# Joint measurability of unsharp path and interference observables

## Setting and claim

I take one photon in a lossless Mach–Zehnder interferometer with ideal detectors. The arm states $|0\rangle$ and $|1\rangle$ span a qubit, and I write the Pauli matrices in this basis, with $\sigma_z|0\rangle=|0\rangle$. A phase shifter and an adjustable output beam splitter send the state $\cos(\vartheta/2)|0\rangle+e^{i\varphi}\sin(\vartheta/2)|1\rangle$ to the port $m=+1$, and the orthogonal state to the port $m=-1$. They measure the projectors

$$P_m(\mathbf n)=\tfrac12(I+m\,\mathbf n\cdot\boldsymbol\sigma),\qquad \mathbf n=(\sin\vartheta\cos\varphi,\ \sin\vartheta\sin\varphi,\ \cos\vartheta).$$

The setting $\vartheta=0$ gives the path observable $\sigma_z$. A balanced splitter, $\vartheta=\pi/2$, gives the interference observables $\sigma_x$ at $\varphi=0$ and $\sigma_y$ at $\varphi=\pi/2$.

A general observable is a set of positive operators, its effects, that sum to $I$. An effect $E$ has probability $\operatorname{tr}(\rho E)$ in the state $\rho$. I consider the pair

$$A_j=\tfrac12(I+j\,\mathbf a\cdot\boldsymbol\sigma),\qquad B_k=\tfrac12(I+k\,\mathbf b\cdot\boldsymbol\sigma),\qquad j,k=\pm1,$$

with $|\mathbf a|,|\mathbf b|\le1$. These are unbiased, meaning that each effect has unit trace, and I call $|\mathbf a|$ and $|\mathbf b|$ their sharpnesses. They are jointly measurable if there are four operators with

$$G_{jk}\ge0,\qquad \sum_kG_{jk}=A_j,\qquad \sum_jG_{jk}=B_k. \tag{1}$$

With $s=|\mathbf a+\mathbf b|$ and $d=|\mathbf a-\mathbf b|$, the Busch criterion states that such operators exist if and only if

$$s+d=|\mathbf a+\mathbf b|+|\mathbf a-\mathbf b|\le2. \tag{2}$$

I also treat the three observables $\tfrac12(I\pm\eta\sigma_i)$, $i=x,y,z$, of common sharpness $\eta$. Their joint observable has eight effects $G_{\mathbf t}$, labelled by sign vectors $\mathbf t=(\pm1,\pm1,\pm1)$, with

$$\sum_{\mathbf t}G_{\mathbf t}=I,\qquad \sum_{\mathbf t}t_i\,G_{\mathbf t}=\eta\sigma_i. \tag{3}$$

## Route 1: solving the positivity conditions

The operator $wI+\mathbf v\cdot\boldsymbol\sigma$, with real $w$ and $\mathbf v$, has eigenvalues $w\pm|\mathbf v|$. It is therefore positive if and only if $|\mathbf v|\le w$.

**General candidate.** The functions $1,j,k,jk$ form a basis for functions of the four outcomes, so I can write $G_{jk}=\tfrac14(X_0+jX_1+kX_2+jkX_3)$ with Hermitian coefficients. The marginals in (1) fix $X_0=I$, $X_1=\mathbf a\cdot\boldsymbol\sigma$ and $X_2=\mathbf b\cdot\boldsymbol\sigma$. They leave $X_3=\gamma I+\mathbf g\cdot\boldsymbol\sigma$ free:

$$G_{jk}=\tfrac14\left[(1+jk\gamma)I+(j\mathbf a+k\mathbf b+jk\,\mathbf g)\cdot\boldsymbol\sigma\right]. \tag{4}$$

Positivity of the two effects with $j=k$ and of the two with $j=-k$ reads

$$|\mathbf a+\mathbf b\pm\mathbf g|\le1+\gamma,\qquad |\mathbf a-\mathbf b\pm\mathbf g|\le1-\gamma. \tag{5}$$

**Necessity.** The triangle inequality gives

$$2s\le|\mathbf a+\mathbf b+\mathbf g|+|\mathbf a+\mathbf b-\mathbf g|\le2(1+\gamma).$$

The second pair of conditions gives $d\le1-\gamma$ in the same way. Adding $s\le1+\gamma$ to this eliminates $\gamma$ and yields (2).

**Sufficiency.** I choose $\mathbf g=0$ and $\gamma=(s-d)/2$. The smaller eigenvalue of each of the four operators (4) is then

$$\frac{1+\gamma-s}{4}=\frac{1-\gamma-d}{4}=\frac{2-s-d}{8},$$

which is non-negative whenever (2) holds.

**Uniqueness on the boundary.** If $s+d=2$, the two bounds force $1+\gamma=s$. Squaring and adding the first pair in (5) gives $2s^2+2|\mathbf g|^2\le2s^2$. Hence $\mathbf g=0$, and the joint observable is unique.

**Three axes.** I write $G_{\mathbf t}=w_{\mathbf t}I+\mathbf v_{\mathbf t}\cdot\boldsymbol\sigma$. Conditions (3) give $\sum w_{\mathbf t}=1$ and $\sum t_i(\mathbf v_{\mathbf t})_i=\eta$ for each $i$. Summing over $i$ and using $|\mathbf t|=\sqrt3$, I find

$$3\eta=\sum_{\mathbf t}\mathbf t\cdot\mathbf v_{\mathbf t}\le\sqrt3\sum_{\mathbf t}w_{\mathbf t}=\sqrt3.$$

Conversely, $G_{\mathbf t}=\tfrac18(I+\eta\,\mathbf t\cdot\boldsymbol\sigma)$ satisfies (3) and has smaller eigenvalue $(1-\sqrt3\,\eta)/8$. The triple is thus jointly measurable if and only if $\eta\le1/\sqrt3$.

## Route 2: a Bell argument and a random choice of setting

**Necessity.** I add a second photon in a second interferometer and take the two path qubits in the singlet state $|\Psi\rangle=(|01\rangle-|10\rangle)/\sqrt2$. For any real vectors $\mathbf u$ and $\mathbf n$,

$$\langle\Psi|(\mathbf u\cdot\boldsymbol\sigma)\otimes(\mathbf n\cdot\boldsymbol\sigma)|\Psi\rangle=-\mathbf u\cdot\mathbf n. \tag{6}$$

Suppose a joint observable exists. I apply it to the first photon and measure the second sharply along a unit vector $\mathbf n$. The three outcomes have probabilities

$$p_{\mathbf n}(j,k,m)=\langle\Psi|G_{jk}\otimes P_m(\mathbf n)|\Psi\rangle\ge0.$$

Because $\sum_mP_m(\mathbf n)=I$, the distribution of $(j,k)$ does not depend on $\mathbf n$. Let $q$ be the probability that $j=k$.

The marginals in (1) give $\sum_{j,k}(j\pm k)G_{jk}=(\mathbf a\pm\mathbf b)\cdot\boldsymbol\sigma$. By (6), the averages over $p_{\mathbf n}$ are

$$\langle(j\pm k)m\rangle_{\mathbf n}=-(\mathbf a\pm\mathbf b)\cdot\mathbf n.$$

The quantity $(j+k)m$ vanishes when $j\ne k$ and is at most $2$ when $j=k$, so its average is at most $2q$. Likewise the average of $(j-k)m$ is at most $2(1-q)$.

I define $\mathbf n_+=(\mathbf a+\mathbf b)/s$ and $\mathbf n_-=(\mathbf a-\mathbf b)/d$, taking any unit vector where a denominator vanishes. Measuring along $-\mathbf n_+$ for the first average and along $-\mathbf n_-$ for the second gives

$$s\le2q,\qquad d\le2(1-q).$$

The same $q$ appears in both, so their sum is (2). This sum is the Clauser–Horne–Shimony–Holt inequality for the observables $A$, $B$ and the two settings of the second interferometer.

**Sufficiency.** Given (2), the numbers $s/2$, $d/2$ and $1-(s+d)/2$ are probabilities. For each single photon I choose one of three actions at random:

1. With probability $s/2$, measure along $\mathbf n_+$ and report $(j,k)=(m,m)$.
2. With probability $d/2$, measure along $\mathbf n_-$ and report $(j,k)=(m,-m)$.
3. With the remaining probability, report two independent fair signs.

A random mixture of measurements is itself a measurement. In a state $\rho=\tfrac12(I+\mathbf r\cdot\boldsymbol\sigma)$ the reported signs have means

$$\langle j\rangle=\tfrac12(s\,\mathbf n_++d\,\mathbf n_-)\cdot\mathbf r=\mathbf a\cdot\mathbf r,\qquad \langle k\rangle=\tfrac12(s\,\mathbf n_+-d\,\mathbf n_-)\cdot\mathbf r=\mathbf b\cdot\mathbf r.$$

The mean of a sign fixes its distribution, so the procedure reproduces $A$ and $B$ in every state.

**Three axes.** An outcome $\mathbf t$ on the first photon of the singlet occurs with probability $q_{\mathbf t}$ and leaves the second with a Bloch vector $\mathbf r_{\mathbf t}$ of length at most $1$. By (3) and (6), the correlation of $t_i$ with $\sigma_i$ on the second photon is $-\eta$. Summing over $i$ gives

$$3\eta=-\sum_{\mathbf t}q_{\mathbf t}\,\mathbf t\cdot\mathbf r_{\mathbf t}\le\sqrt3.$$

For the converse I pick uniformly one of the four sign vectors $\boldsymbol\tau$ with $\tau_x\tau_y\tau_z=1$, measure along $\boldsymbol\tau/\sqrt3$, and report $\mathbf t=m\boldsymbol\tau$. Since $\sum_{\boldsymbol\tau}\tau_i\tau_l=4\delta_{il}$, the means are $\langle t_i\rangle=r_i/\sqrt3$. Using this procedure with probability $\sqrt3\,\eta$, and fair signs otherwise, gives every $\eta\le1/\sqrt3$.

## The criterion in the interferometer

I put $\mathbf a=D\,\mathbf e_z$ and $\mathbf b=V\mathbf e_x$ with $D,V\ge0$. Then $A$ names the arm of a photon prepared in a definite arm correctly with probability $(1+D)/2$. For equal arm amplitudes with relative phase $\chi$, the observable $B$ has probabilities $(1\pm V\cos\chi)/2$, a fringe of visibility $V$. Here $s=d=\sqrt{D^2+V^2}$, so (2) becomes

$$D^2+V^2\le1.$$

For $D=V=\eta$ this is $\eta\le1/\sqrt2$, or 0.707 to three figures. The bound for path and both interference observables is $1/\sqrt3$, or 0.577. In the range $1/\sqrt3<\eta\le1/\sqrt2$, each pair is jointly measurable while the triple is not.

As the common sharpness $\eta$ grows, the smaller eigenvalue of the joint effects of Route 1 falls linearly, plotted here as $(1-\sqrt2\,\eta)/4$ for the pair, with $\gamma=0$ and $\mathbf g=0$, and as $(1-\sqrt3\,\eta)/8$ for the triple. The line for the triple crosses zero at $\eta=0.577$, while that for the pair stays non-negative up to $\eta=0.707$. Beyond each crossing, the necessity proofs show that no other choice of effects gives a joint observable.

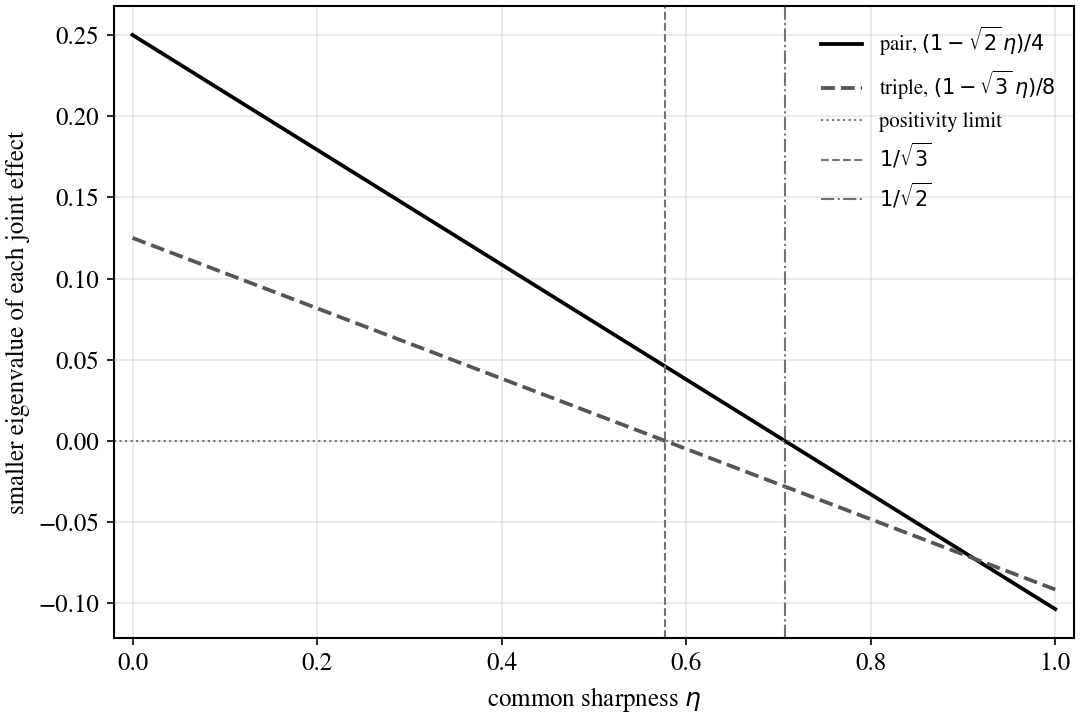

To realise the boundary, I start with horizontal polarisation $|h\rangle$ and rotate it towards the vertical $|v\rangle$ by $+\theta$ in arm $0$ and by $-\theta$ in arm $1$, with $0\le\theta\le\pi/4$. Behind a balanced, polarisation-independent splitter I record the port $k$ and the polarisation $(|h\rangle+j|v\rangle)/\sqrt2$. The polarisation outcome acts on the path through $K_j=(\cos\theta\,I+j\sin\theta\,\sigma_z)/\sqrt2$, so

$$G_{jk}=K_jP_k(\mathbf e_x)K_j=\tfrac14\left(I+j\sin2\theta\,\sigma_z+k\cos2\theta\,\sigma_x\right).$$

This is (4) with $\gamma=0$, $\mathbf g=0$, $D=\sin2\theta$ and $V=\cos2\theta$.

Route 2 reaches the same point with $\mathbf n_\pm=(\pm V,0,D)$: a fixed splitter with $\cos\vartheta=D$, and a phase chosen as $0$ or $\pi$ by a fair coin. For $D=V=1/\sqrt2$, this splitter sends the fraction $(1+D)/2$, equal to 0.854, of arm $0$ to the port $m=+1$. By uniqueness on the boundary, the two arrangements have the same four effects.

## What each route assumes

**Both routes** assume a two-dimensional path space, two outcomes per observable, and marginals that agree with $A$ and $B$ in every state. Neither puts a condition on the state of the measured photon afterwards.

**Route 1** works with a single qubit. It uses the expansion of Hermitian operators in $I$ and the Pauli matrices, the positivity condition $|\mathbf v|\le w$, and the triangle inequality. Conditions (4) and (5) describe all joint observables of the pair.

**Route 2** needs no parametrisation of $G_{jk}$. Its necessity proof for the pair uses the singlet correlations, non-negative probabilities for $(j,k,m)$, and the independence of $q$ from the distant setting. Its sufficiency proof assumes sharp measurements along arbitrary axes and a random choice independent of the photon's state.

For three axes, Route 2 also assumes that the conditional states of the second photon are qubit states. Evaluating them gives $q_{\mathbf t}=w_{\mathbf t}$ and $q_{\mathbf t}\mathbf r_{\mathbf t}=-\mathbf v_{\mathbf t}$, so the two three-axis bounds are one inequality read on different photons.

**Unbiasedness** enters through sufficiency. Adding $j\alpha I/2$ to $A_j$ and $k\beta I/2$ to $B_k$ leaves (2) necessary. In Route 1 the new terms cancel when the conditions for $(j,k)$ and $(-j,-k)$ are added. In Route 2 they drop out because $\langle\Psi|I\otimes\mathbf n\cdot\boldsymbol\sigma|\Psi\rangle=0$.

To show that sufficiency needs the premise, I take $A_+=\tfrac23P_+(\mathbf e_z)$ and $B_+=\tfrac23P_+(\mathbf e_x)$, with $A_-=I-A_+$ and $B_-=I-B_+$. Then $s+d$ equals 1.89, which satisfies (2). A positive $G_{++}$ lies below both $A_+$ and $B_+$, which have rank one and different ranges, so $G_{++}=0$. The marginals then force $G_{--}=I-A_+-B_+$, whose smaller eigenvalue is −0.138. This biased pair satisfies (2) and is not jointly measurable.